**Question: How do I get the edge parameter of a TaBN mask, and its isolated-limit focus shift, from best focus against pitch?**

I describe 40 nm trenches in a TaBN absorber by a boundary-layer model. The absorber is opaque, the trench is clear, and each trench edge carries a weak additional amplitude i·c. The fitted c stands for the thick-mask effect. All lengths, c included, are on the wafer scale.

The wavelength is 13.5 nm and the illumination is coherent and on axis. At each pitch p, a pupil stop passes the orders 0 and ±1 alone. Best focus is where the first harmonic of the image intensity is largest. My focus readings Z count from a reference plane whose offset b from the model's zero of focus I don't know:

p = 60 nm: Z = 5.9 nm
p = 70 nm: Z = 8.0 nm
p = 80 nm: Z = 8.5 nm
p = 100 nm: Z = 9.6 nm
p = 160 nm: Z = 10.2 nm

These values are made up for the exercise and rounded as data are. Take independent reading errors with standard deviation σ = 0.2 nm, rounding included. The trench width has a standard uncertainty of 0.4 nm, common to all pitches.

What are c and b? What focus shift does the model give for p → ∞, and how far can I trust it?

**Answer**

The pitch dependence of best focus separates c from b. The fit is a straight line once the pitch is replaced by a suitable function of w/p.

**1. Phases of the orders**

I use the time factor exp(−iωt), so a wave travelling towards +z gains phase as exp(+ikz), with k = 2π/λ. Put the trench centre at x = 0. Within one period the effective mask amplitude is

t(x) = 1 for |x| < w/2, 0 elsewhere, plus i·c·[δ(x − w/2) + δ(x + w/2)].

The delta functions have dimension 1/length, so c is a length. The Fourier coefficients of orders 0 and ±1 are

a₀ = (w + 2ic)/p
a₁ = a₋₁ = (1/π)·sin(πw/p) + (2ic/p)·cos(πw/p).

For weak edges, to first order in c, the phases are the ratios of imaginary to real part:

φ₀ = 2c/w
φ₁ = 2c·(π/p)·cot(πw/p)
φ₁ − φ₀ = 2c·[(π/p)·cot(πw/p) − 1/w].

**2. From phase to focus**

The first orders travel at an angle θ with sin θ = λ/p. In the paraxial form, cos θ ≈ 1 − λ²/(2p²), a defocus z gives them the phase −πλz/p² relative to order 0. The image intensity is

I(x) = |a₀ + 2a₁·exp(−iπλz/p²)·cos(2πx/p)|².

The coefficient of cos(2πx/p) in I is

4·|a₀|·|a₁|·cos(φ₁ − φ₀ − πλz/p²).

It is largest where the argument of the cosine vanishes. (I take the maximum that goes to z = 0 as c → 0.) The focus shift is therefore

F(p) = (φ₁ − φ₀)·p²/(πλ).

With u = πw/p this becomes

F(p) = −K·g(u), K = 2πcw/λ, g(u) = (1 − u·cot u)/u².

The partial-fraction series of the cotangent gives

g(u) = 2·Σ 1/(n²π² − u²), n = 1, 2, 3, …

For 0 < u < π every term grows with u, so g falls as the pitch grows. At u = 0 the sum is 2·(1/π²)·(π²/6) = 1/3. Hence

F∞ = −K/3 = −2πcw/(3λ).

The limit is finite because the phase difference and the defocus phase per unit z both fall as 1/p². It belongs to three-order imaging: as p grows, the edge of the stop has to stay between the sines λ/p and 2λ/p.

**3. The straight line**

Your readings obey Z = b − K·g(u). Plotted against g, they lie on a line with slope −K and intercept b. A single pitch can't separate the two unknowns, but two different pitches can.

The values of g are:

p = 60 nm: g = 0.5036
p = 70 nm: g = 0.4374
p = 80 nm: g = 0.4053
p = 100 nm: g = 0.3747
p = 160 nm: g = 0.3479

Let ḡ and Z̄ be the means over the five pitches, dᵢ = gᵢ − ḡ and S = Σdᵢ². Equal reading errors call for unweighted least squares:

K = −Σ dᵢZᵢ / S
b = Z̄ + K·ḡ
c = λK/(2πw).

With ḡ = 0.4138 and S = 0.01457, the results are

K = 27.5 nm
c = 1.48 nm
b = 19.8 nm
F∞ = -9.2 nm.

The sign says that the isolated-limit focus lies on the −z side of the model's zero. On your own focus scale it is at Z∞ = b + F∞ = 10.7 nm.

As a check by hand, take the smallest and the largest pitch alone: K = (Z₅ − Z₁)/(g₁ − g₅) = 27.6 nm.

The residuals rᵢ = Zᵢ − b + K·gᵢ, in order of pitch, are -0.07, 0.21, -0.17, 0.09 and -0.05 nm. They give χ² = Σrᵢ²/σ² = 2.2. Five readings less two fitted parameters make the expected value 3, so the scatter gives no reason to enlarge σ.

**4. How the reading errors carry through**

K is a linear combination of the readings with weights −dᵢ/S. Independent errors then give

var K = σ²·Σdᵢ²/S² = σ²/S.

The covariance of Z̄ and K is −σ²·Σdᵢ/(5S), which vanishes because the dᵢ sum to zero. The fitted line at any chosen g is Z̄ + K·(ḡ − g), so its variance is

σ²·[1/5 + (ḡ − g)²/S].

Setting g = 0 gives the variance of b, and g = 1/3 gives that of Z∞. The standard errors from the readings are

c: 0.09 nm
b: 0.69 nm
F∞: 0.55 nm
Z∞: 0.16 nm.

Z∞ is better known than either of its parts, b and F∞. The value g = 1/3 lies close to the measured range of g, while g = 0 lies far outside it. The errors of b and F∞ are strongly anticorrelated and largely cancel in the sum.

The focus reading Z is plotted against g for w = 40 nm, together with the fitted line and the limits one standard error above and below it, from reading errors of σ = 0.2 nm alone. The limits lie close together at g = 1/3, where the line gives Z∞, and spread apart towards g = 0, where it gives b.

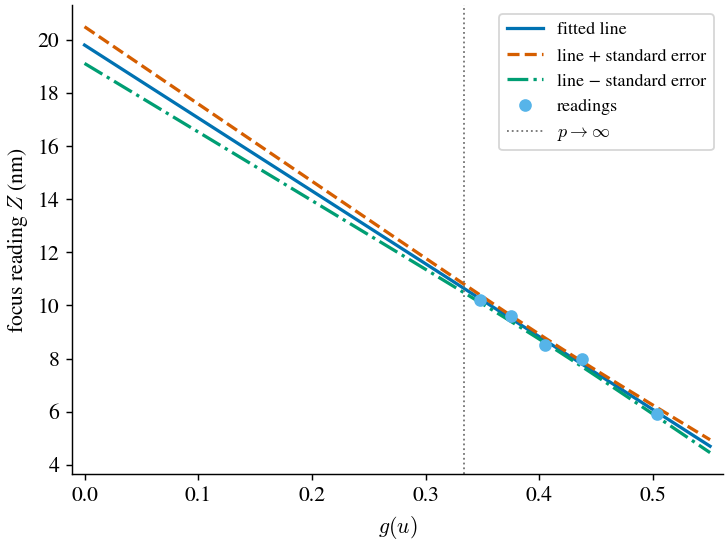

**5. How the width error carries through**

A wrong w shifts all the gᵢ together, so more readings at the same pitches don't average it out. Define

h(u) = u·dg/du = 1/sin²u − (cot u)/u − 2g(u).

A small relative change δw/w changes gᵢ by hᵢ·δw/w. Differentiate K = −Σ dᵢZᵢ/S at fixed readings, and insert Zᵢ − Z̄ = −K·dᵢ + rᵢ. The result is

δK/K = −q·δw/w, q = Σ hᵢ·(dᵢ + rᵢ/K) / S.

For your data q = 3.68. Since c is proportional to K/w,

δc/c = −(1 + q)·δw/w.

A trench 1 percent wider than assumed therefore changes the inferred c by −4.7 percent. The explicit factor 1/w supplies 1 percent of that. The rest comes from the changed pitch dependence of g.

The other three follow in the same way, with h̄ the mean of the hᵢ:

δF∞ = (K/3)·q·δw/w
δb = K·(h̄ − q·ḡ)·δw/w
δZ∞ = K·[h̄ − q·(ḡ − 1/3)]·δw/w.

Your width uncertainty of 0.4 nm contributes, in magnitude,

c: 0.07 nm
b: 0.35 nm
F∞: 0.34 nm
Z∞: 0.014 nm.

**6. Is c weak enough for the first-order phases?**

This can be tested with the fitted value. Without the expansion in c, and with A = 2c/w, the phases are φ₀ = arctan A and φ₁ = arctan(A·u·cot u). For small u, u·cot u = 1 − u²/3 to order u², so

φ₁ − φ₀ → −(u²/3)·A/(1 + A²).

The isolated-limit shift becomes

F∞ = −[2πcw/(3λ)] / (1 + 4c²/w²).

At the fitted c the denominator changes F∞ by 0.05 nm. At your five pitches, the arctangent phases move best focus by at most 0.04 nm, which is less than σ/3.

What matters for c is how these changes eᵢ project on the slope. Readings that followed the arctangent phases would shift the fitted K by −Σdᵢeᵢ/S, and so c by 0.003 nm. That is less than a tenth of the standard error of c from the readings, so the first-order fit stands.

**7. Result**

The width error is independent of the reading errors, so the two contributions add in quadrature:

c = 1.48 ± 0.11 nm
b = 19.8 ± 0.8 nm
F∞ = -9.2 ± 0.6 nm
Z∞ = 10.7 ± 0.2 nm

If you need the place of isolated-limit focus on your own scale, use Z∞ and its smaller error. If you need the thick-mask shift itself, use F∞ with its larger one. Don't combine the errors of b and F∞ as if they were independent: they come from the same slope.

These values hold under the premises used: an opaque absorber, equal imaginary amplitudes at both edges, the same c at every pitch, coherent on-axis illumination, three transmitted orders and a paraxial defocus phase.